Student: For two degrees of freedom, Bogomolny's rule puts the levels at the zeros of det[1 − T(E)], where

T(x, x₀) = (2πiħ)^(−1/2) |∂²S/∂x∂x₀|^(1/2) exp(iS/ħ − iνπ/2).   (1)

Here x₀ and x are the points at which a classical path of energy E makes two successive crossings of a Poincaré section in the same direction. S is the action ∫p·dq between the crossings, ν is the Maslov index, and i^(−1/2) means exp(−iπ/4). Everything in this kernel comes from classical paths. At which step did they replace the Schrödinger equation?

Lecturer: At the step where the wave on the section is given its leading WKB form. That is the assumption of short wavelength. We can isolate it in an anisotropic oscillator dot by first building a transfer operator without it and then making it. Take one spinless particle of mass m, with no magnetic field, and

H = (p₁² + p₂²)/2m + mω₁²x²/2 + mω₂²y²/2,

where p₁ and p₂ are the momenta along x and y. The section is the line y = 0, crossed with p₂ > 0. A path returns to it after the time τ = 2π/ω₂, during which the point (x, p₁/mω₁) rotates through the angle θ = ω₁τ. We require sin θ ≠ 0, so that x₀ and x fix the path.

For the quantum problem, expand the wave function as Σ uₙ(x)fₙ(y), where uₙ is the normalised oscillator state of energy ħω₁(n + 1/2). Call each term a channel. Define the length ℓ = √(ħ/mω₂), the coordinate ξ = y/ℓ, and the energy left for the y motion in units of ħω₂,

ηₙ = [E − ħω₁(n + 1/2)]/ħω₂.   (2)

The channels are uncoupled. Dropping the index n and writing a prime for d/dξ, each obeys

f″ + k²f = 0,   k² = 2η − ξ².   (3)

Student: That gives infinitely many channels, whereas T is supposed to have a finite dimension. Are you about to throw some away and hide a second approximation?

Lecturer: The energy of the y oscillator is positive, so (3) has no normalisable solution for η ≤ 0. Those channels are closed, and in this dot removing them loses no level. The number N of open channels is the number of n with n + 1/2 < E/ħω₁. The classically allowed part of the section is the ellipse p₁²/2m + mω₁²x²/2 ≤ E, whose area is A = 2πE/ω₁. Hence N differs from A/2πħ = E/ħω₁ by at most 1/2, which is the dimension the rule asks for.

Student: Then how do you define a transfer operator without WKB waves? In a varying potential I cannot tell which part of the wave goes up and which goes down.

Lecturer: We define the two parts on the section itself. Let κ = √(2η) be the classical wave number at ξ = 0, and introduce amplitudes a and b by

f(0) = a + b,   f′(0) = iκ(a − b).   (4)

This is a change of variables from f(0) and f′(0). The current through the section is proportional to κ(|a|² − |b|²), so a is the upward amplitude and b the downward one.

Now take the solution of (3) that decays as ξ → +∞, and call its logarithmic derivative on the section Λ = f′(0)/f(0). Solving (4) for b/a gives the reflection amplitude of the upper half of the dot,

r = b/a = (1 + iΛ/κ)/(1 − iΛ/κ),   (5)

with r = −1 when f(0) = 0. The lower half is the mirror image of the upper one, so decay as ξ → −∞ requires a = rb. A level needs both conditions, and therefore r² = 1 in some open channel. Let U(E) be the N × N diagonal matrix with entries rₙ². The levels are the zeros of det[1 − U(E)]. Since Λ is real, |r| = 1 and U is unitary. We have used no expansion in ħ so far.

Student: So the assumption has to enter through Λ.

Lecturer: It does. The turning point lies at ξ = κ. With the connection formula for a linear turning point, the leading WKB wave that decays beyond it is, in the allowed region,

f ≈ k^(−1/2) cos[J(ξ) − π/4],   (6)

where J(ξ) is the integral of k from ξ to κ. J(0) is the area of a quarter circle of radius κ, namely πη/2. Because k′(0) = 0, the prefactor contributes nothing to f′(0), and

Λ ≈ κ tan φ,   φ = πη/2 − π/4.   (7)

Insert this in (5). The reflection amplitude becomes w = exp(2iφ), and the entry of U for a full return becomes

w² = exp(2πiη − iπ).   (8)

The replacement of r by w is the step you asked for.

Student: But (8) is a list of phases, and (1) is a kernel built from an action. Why are they the same operator?

Lecturer: By (2), 2πηₙ = Eτ/ħ − θ(n + 1/2). The operator with eigenfunctions uₙ and eigenvalues (8), taken over all n, is therefore exp(iEτ/ħ − iπ) times the propagator of the x oscillator for the time τ. Mehler's formula gives that propagator as

(2πiħ)^(−1/2) |mω₁/sin θ|^(1/2) exp(iR/ħ − iπ⌊θ/π⌋/2),

R = mω₁[(x² + x₀²) cos θ − 2xx₀]/(2 sin θ),

where ⌊θ/π⌋ is the integer part of θ/π and R is Hamilton's principal function. Along the path, ∫p₁dx is R plus τ times the energy of the x motion, and ∫p₂dy over one period is τ times the energy of the y motion. Their sum is S = R + Eτ, and so ∂²S/∂x∂x₀ = −mω₁/sin θ. The operator is thus (1), with S = R + Eτ continued to all x and x₀, and with ν = 2 + ⌊θ/π⌋, where the 2 comes from the two turning points in y. From here on T means this operator restricted to the N open channels. It is unitary, with eigenvalues wₙ².

The periodic orbit appears in the trace of the unrestricted kernel. For x = x₀ the action is stationary at x = 0, which is the orbit along the y axis, with action Eτ. The second derivative there is −2mω₁ tan(θ/2). Stationary phase then gives a trace of modulus 1/(2|sin(θ/2)|) = |det(P − 1)|^(−1/2), where P is the rotation through θ. That is Gutzwiller's weight for the orbit. The s-th power of the kernel gives its s-th repetition, with sτ and sθ in place of τ and θ, provided sin sθ ≠ 0.

Student: Mehler's formula involves no approximation, and the potential is quadratic in y as well. What can (6) possibly have left out?

Lecturer: Mehler's formula refers to a fixed time, while (6) refers to a fixed energy. Differentiate (6) twice and you find that it solves

f″ + (k² − Q)f = 0,   Q = k^(1/2) (k^(−1/2))″,

instead of (3). The assumption is that Q can be dropped beside k². Near the section k^(−1/2) is proportional to 1 + ξ²/(8η) + …, so Q(0) = 1/(4η) and

Q(0)/κ² = 1/(8η²).

The condition on the section is therefore 8η² ≫ 1, and it is a condition on each channel separately.

The same differentiation shows how to improve the wave. A function with amplitude q^(−1/2) and phase ∫q dξ solves (3) if q² = k² + q^(1/2)(q^(−1/2))″. Putting k for q in the last term gives q(0)² ≈ κ² + 1/(4η), or

q(0) ≈ κ[1 + 1/(16η²)].   (9)

Student: I don't accept that as the whole correction. Q diverges at the turning point, so the phase φ could change too, and by more than this.

Lecturer: To settle that we need a solution that holds through the turning point. In terms of Kummer's function M(α, β, z), the even and odd solutions of (3) are

f₊ = exp(−ξ²/2) M(1/4 − η/2, 1/2, ξ²),

f₋ = ξ exp(−ξ²/2) M(3/4 − η/2, 3/2, ξ²).

At the section f₊ = 1, f₊′ = 0, f₋ = 0 and f₋′ = 1, so the decaying solution is f₊ + Λf₋. For large z, M(α, β, z) behaves as Γ(β) exp(z) z^(α − β)/Γ(α). The growing parts of the two terms cancel when

Λ = −2Γ(3/4 − η/2)/Γ(1/4 − η/2).

Apply the reflection formula Γ(z)Γ(1 − z) = π/sin πz to both gamma functions. The two sines combine into a tangent, and the result is

Λ = κg tan φ,   g = √(2/η) Γ(η/2 + 3/4)/Γ(η/2 + 1/4).   (10)

This holds for every η > 0. Compare it with (7): the phase φ is unchanged, and the whole effect of dropping the assumption is the positive factor g.

Student: Then g had better reproduce (9).

Lecturer: Use Stirling's series with Bernoulli polynomials,

ln Γ(z + α) = (z + α − 1/2) ln z − z + (1/2) ln 2π + B₂(α)/(2z) − B₃(α)/(6z²) + B₄(α)/(12z³) + O(z⁻⁴),

at z = η/2, and subtract the series for α = 1/4 from that for α = 3/4. The logarithms leave (1/2) ln z, which cancels the factor √(2/η). B₂ and B₄ take equal values at 1/4 and 3/4, while B₃(1/4) = −B₃(3/4) = 3/64. Hence ln g = 1/(64z²) + O(z⁻⁴), and

g = 1 + 1/(16η²) + O(η⁻⁴).   (11)

To this order κg is the improved wave number (9).

Student: I still need the correction to the transfer operator itself.

Lecturer: Put (10) into (5), multiply numerator and denominator by cos φ, and write the sine and cosine as exponentials. You obtain

r = (w − ρ)/(1 − ρw),   ρ = (g − 1)/(g + 1).   (12)

Since g is positive, |ρ| < 1. Write the eigenvalue of U as r² = w² exp(iΔ), so that Δ is the correction to the eigenphase of T. By (12), r/w is the number 1 − ρ/w divided by its complex conjugate, and Δ is four times the argument of that number. With sin 2φ = −cos πη and cos 2φ = sin πη, this is

Δ = −4 arctan[ρ cos πη/(1 − ρ sin πη)].   (13)

Equation (11) gives ρ = 1/(32η²) + O(η⁻⁴). The first correction is therefore

Δ₁ = −cos(πη)/(8η²),   (14)

with a remainder of order η⁻⁴. At a fixed energy of the y motion, η is proportional to 1/ħ, so the amplitude of Δ₁ is of order ħ². To this order, each eigenvalue of Bogomolny's operator has to be multiplied by exp(iΔ₁).

Student: How large is that in a dot?

Lecturer: Take a model semiconductor dot with the assumed values ħω₁ = 2 meV and ħω₂ = 5 meV, and an assumed effective mass of 0.2 electron masses. Then ℓ = 8.73 nm, θ = 2.51 rad and ν = 2. At E = 20 meV there are N = 10 open channels, and A/2πħ = 10. Here are six of them, with the phases in radians.

n | η | g | Δ from (13) | Δ₁ from (14)
0 | 3.8 | 1.0042 | −0.00673 | −0.00700
2 | 3.0 | 1.0066 | 0.0131 | 0.0139
4 | 2.2 | 1.0117 | −0.0189 | −0.0209
7 | 1.0 | 1.0460 | 0.0900 | 0.125
8 | 0.6 | 1.0998 | 0.0615 | 0.107
9 | 0.2 | 1.3817 | −0.569 | −2.53

In channel 0, which has the most energy in the y motion, the eigenphase of T is off by less than a hundredth of a radian, and (14) gives that error to within 4.1 percent. In channel 9 the quantity Q(0)/κ² equals 3.12, so the condition 8η² ≫ 1 is violated. There (14) overstates the size of the correction by a factor of 4.4, and we need (13).

Student: Then I raise the energy. With enough channels the problem becomes semiclassical and the error disappears.

Lecturer: It disappears from any one channel with fixed n, but new channels open. By (2), raising E by ħω₁ hands the value of η in channel n to channel n + 1. The old list of corrections survives intact, and one new entry is added for n = 0. The last open channel has 0 < η ≤ ω₁/ω₂ at any energy.

U and T are diagonal in the same basis, so the operator norm of U − T is the largest value of 2|sin(Δ/2)| among the channels. In our dot it is at least 0.561 at E = 20 meV, and at least that at every energy higher by a multiple of ħω₁. What improves is the proportion. The number of channels with η below any fixed value stays bounded while N grows in proportion to E, so their share tends to zero.

Close to the opening of a channel the correction is larger still. As η → 0 from above, g grows without bound, ρ → 1, and (13) gives Δ → −π. The eigenvalue of T tends to −1 while that of U tends to +1.

Student: With phase errors like those, the levels from det[1 − T] = 0 should be badly wrong. Yet (8) equals 1 at η = j + 1/2, with j = 0, 1, 2, … in an open channel, and that gives

E = ħω₁(n + 1/2) + ħω₂(j + 1/2),

which is the spectrum of the dot. How can both statements be true?

Lecturer: Because (13) contains the factor cos πη, which vanishes at η = j + 1/2. You can see it in the determinant too. From (12),

1 − r² = (1 − ρ²)(1 − w²)/(1 − ρw)²,

and the product over the open channels is

det[1 − U] = det[1 − T] × Π (1 − ρₙ²)/(1 − ρₙwₙ)².   (15)

For η > 0 we have |ρ| < 1 and |w| = 1, so every factor in the product is finite and nonzero. The two determinants have the same zeros, with the same multiplicities. The factor 1 − ρ² does tend to zero at a threshold, but η = 0 belongs to the closed channels and is no level.

The reason lies in (10). An even state needs Λ = 0 and an odd state needs 1/Λ = 0, and a positive factor g moves neither the zeros nor the poles of tan φ. In this dot the correction to the levels is zero. It follows that agreement of the levels cannot test the assumption here.

The correction passes through zero at every η = j + 1/2, just where the levels lie, as you can see in the plot of Δ from (13) and Δ₁ from (14) against η. Between these zeros Δ₁ overstates the size of the swings at small η, and the two curves merge as η grows and the swings die away. The points are the tabulated channels of our dot at E = 20 meV, except channel 9, which lies to the left of the range shown.

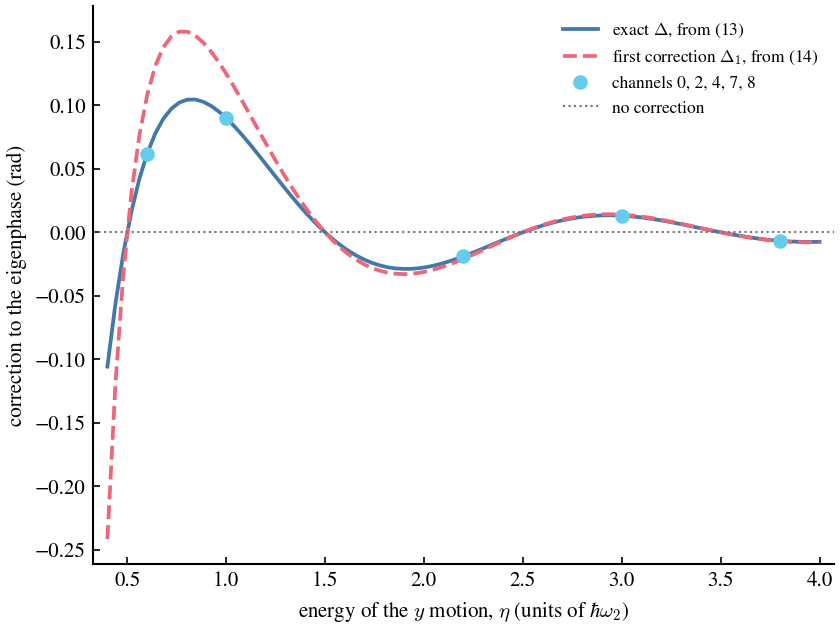

Student: Then I suspect that your correction is a convention. If I put κg in place of κ in (4), equation (5) gives r = w, and Δ is gone.

Lecturer: It is gone from the operator, and g then sits in the relation between your amplitudes and the wave function. Δ belongs to the convention in which a and b refer to the classical momentum on the section. But Λ is defined without a and b, and it differs from its WKB value by the factor g whichever amplitudes you choose.

We can turn that difference into an energy. Add a thin barrier Wδ(y) along the section. The channels stay uncoupled, and f′ now jumps by 2Wf(0)/(ħω₂ℓ) across ξ = 0. Odd states vanish there and do not move. For an even state the slopes on the two sides are opposite, so the level condition becomes

Λ(η) = W/(ħω₂ℓ).

At an unperturbed level with even j we have tan φ = 0, and (10) gives dΛ/dη = πκg/2. To first order in W the level therefore moves by

δE = 2W/(πκgℓ),   (16)

with κ and g taken at η = j + 1/2. The WKB form (7) gives the same expression with g = 1, so its shift is g times the shift (16).

This is a property of the transfer operator near its eigenvalue 1. If Θ is the eigenphase of U, equation (5) says Λ = κ tan(Θ/4) on the branch with Θ = 4φ + Δ. At an even level, then, dΘ/dE = gτ/ħ, whereas the eigenphase of T advances at the rate τ/ħ. The two eigenvalues pass through 1 at the same energy but at different rates.

Student: Ordinary perturbation theory gives δE = Wf(0)²/ℓ, with f normalised in ξ. That would require f(0)² = 2/(πκg). Does it hold?

Lecturer: For j = 0 we have η = 1/2, κ = 1 and g = 2Γ(1)/Γ(1/2) = 2/√π. The formula gives f(0)² = 1/√π, which is the value for the normalised Gaussian ground state. The WKB form gives 2/π. So g is the factor by which the assumption overestimates the probability density of an even state on the section. In percent, the excess and its first approximation (11) are

j | 100(g − 1) | 100/(16η²)
0 | 12.8 | 25
2 | 0.925 | 1
4 | 0.300 | 0.309

These values depend on j and not on n, the mass or the frequencies. With an assumed barrier strength W = 1 meV nm in our model dot, the first-order shift of a level with j = 0 is 0.0646 meV, against 0.0729 meV under the assumption. For j = 2 the two shifts are 0.03232 meV and 0.03262 meV.

Student: Which premises do I have to carry along with these results?

Lecturer: The potential is separable and harmonic, the section is the symmetry line y = 0, the channel is open, and a and b are defined by (4) with the classical wave number κ. Equations (10), (12), (13) and (15) need nothing further. Identifying T with the kernel (1) needs sin θ ≠ 0, the expansions (11) and (14) need large η, and (16) is of first order in W. Under these premises, dropping the short-wavelength assumption changes each eigenphase of Bogomolny's operator by −cos(πη)/(8η²) in leading order, divides the density of each even state on the section by g, and leaves every level of the unperturbed dot in place.